# Charge-cloud width: diffusion along the drift direction

## The model

A depleted n-type layer of permittivity $\varepsilon$ and uniform donor density $N$ extends from its back face, $z=0$, to the collector, $z=d$. With elementary charge $q$ and potential drop $V$ across the layer, the field is

$$E(z)=E_1+\frac{qNz}{\varepsilon},\qquad E_{1,2}=\frac Vd\mp\frac{qNd}{2\varepsilon},$$

where $E_2=E(d)$. Overdepletion means $E_1>0$.

Holes start at one point of the back face, which reflects them, and are absorbed at the collector. They move independently, without trapping, with constant mobility $\mu$ and diffusion coefficient $D=\mu kT/q$ at temperature $T$. Define

$$\ell(z)=\frac{kT}{qE(z)},\qquad L_D^2=\frac{\varepsilon kT}{q^2N},$$

with $\ell_1=\ell(0)$ and $\ell_2=\ell(d)$.

## Where the assumption enters

The field has no lateral component, so lateral diffusion is independent of motion in depth. Holes arriving after time $t$ have variance $2Dt$ along one lateral axis. Averaging over arrival times gives $\sigma^2=2D\langle t\rangle$.

The assumption to examine is that **motion in depth is pure drift**, $dz/dt=\mu E$. It fixes the transit time and gives

$$\sigma_0^2=2D\int_0^d\frac{dz}{\mu E}=2\int_0^d\ell\,dz=2L_D^2\ln\frac{E_2}{E_1}.$$

For uniform field ($N\to0$), this becomes $\sigma_0=d\sqrt{2kT/(qV)}$.

> **Predict:** If holes also diffuse in depth, does the cloud widen or narrow?

## Dropping the assumption

The mean first-passage time $\tau(z)$ from depth $z$ to the collector obeys the backward diffusion equation

$$D\tau''+\mu E\tau'=-1,\qquad \tau'(0)=0,\quad\tau(d)=0.$$

Set $w=-2D\tau'$. Since $\langle t\rangle=\tau(0)$,

$$\sigma^2=\int_0^d w\,dz,\qquad w+\ell w'=2\ell,\qquad w(0)=0.$$

Pure drift amounts to discarding $\ell w'$, leaving $w=2\ell$. Now take $\ell_1\ll L_D$ and $\ell_1\ll d$. Then $\ell'=-\ell^2/L_D^2$ is small, and one iteration gives

$$w\approx2\ell-2\ell\ell'.$$

The new term integrates to $\ell_1^2-\ell_2^2$, a positive contribution.

> **Predict:** Which condition does this $w$ violate, and what sign has the repair?

It violates $w(0)=0$. The repair is a solution of the homogeneous equation, to leading order $-2\ell_1e^{-z/\ell_1}$. For $\ell_1\ll d$ this integrates to $-2\ell_1^2$: reflection at the back shortens the transit. Adding both contributions,

$$\boxed{\sigma^2\approx2L_D^2\ln\frac{E_2}{E_1}-\ell_1^2-\ell_2^2}$$

The cloud narrows, by an amount independent of mobility. To first order the relative change in width is

$$\delta=\frac{\sigma-\sigma_0}{\sigma_0}\approx-\frac{\ell_1^2+\ell_2^2}{2\sigma_0^2},$$

which tends to $-kT/(2qV)$ for uniform field.

## Size of the correction

Model a high-resistivity silicon charge-coupled device with thickness 200 µm, temperature 170 K, potential drop 100 V and an assumed donor density of 10¹² cm⁻³. The relative permittivity is 11.7 (compiled value for 300 K, Ioffe Institute), assumed unchanged at the operating temperature.

> **Predict:** Use the uniform-field limit to estimate $\delta$. Does the width change by as much as a nanometre?

| Quantity | Value |
|---|---|
| $E_1$, $E_2$ | 3450, 6550 V/cm |
| $\ell_1$, $\ell_2$ | 42.4, 22.4 nm |
| $L_D$ | 3.08 µm |
| $\sigma_0$ | 3.48 µm |
| $\delta$, uniform-field limit | −7.32 × 10⁻⁵ |
| $\delta$, with doping | −9.49 × 10⁻⁵ |

Both conditions on $\ell_1$ hold. The model's cloud narrows by 0.330 nm, less than a nanometre.

As a check, an integrating factor solves the equation for $w$ without expansion:

$$w(z)=2\int_0^z\exp\!\left[-\frac{q(z-y)\,[E(z)+E(y)]}{2kT}\right]dy.$$

Integrating this numerically over the layer gives a variance reduction $\sigma_0^2-\sigma^2$ of 2299.8 nm², against 2300.2 nm² from $\ell_1^2+\ell_2^2$.

The plot below compares the two results for the variance reduction as $\ell_1/L_D$ is varied through $V$, with $d$, $T$ and $N$ held at the values above; lowering $V$ towards full depletion moves to the right. The curves coincide for $\ell_1\ll L_D$, as in the model device at 100 V, marked at $\ell_1/L_D$ = 0.014. As $\ell_1$ approaches and passes $L_D$ the cloud still narrows, but $\ell_1^2+\ell_2^2$ increasingly overestimates the reduction.

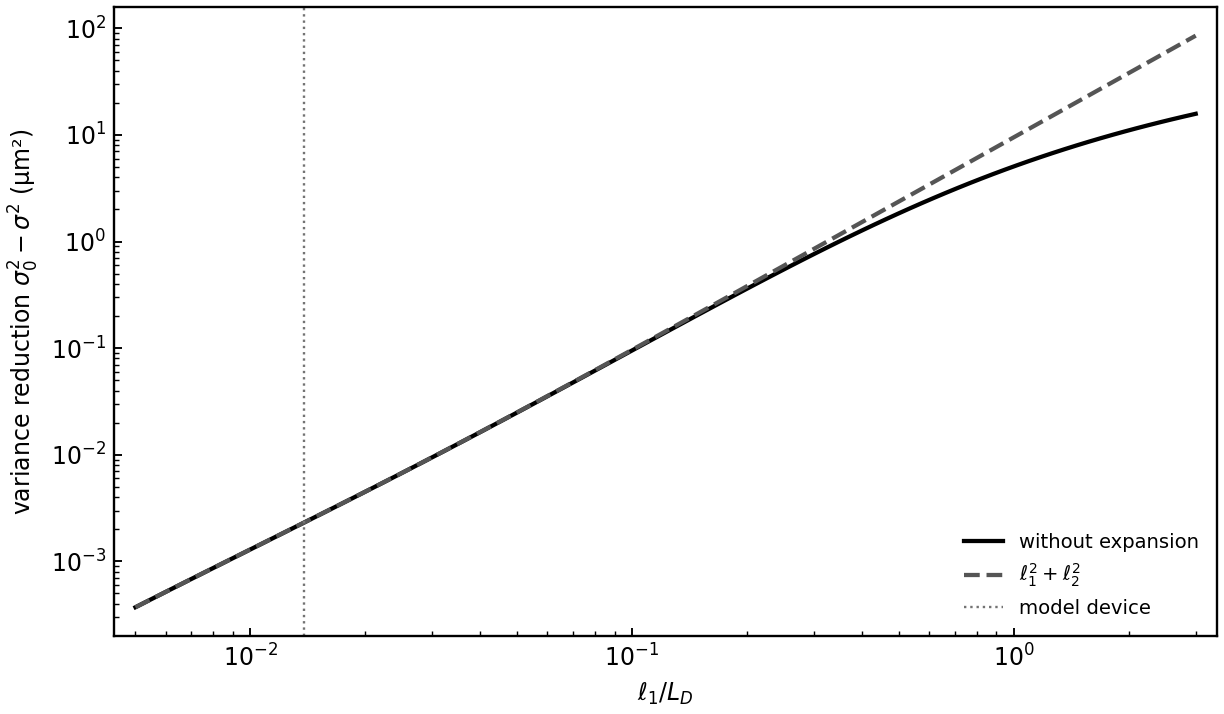

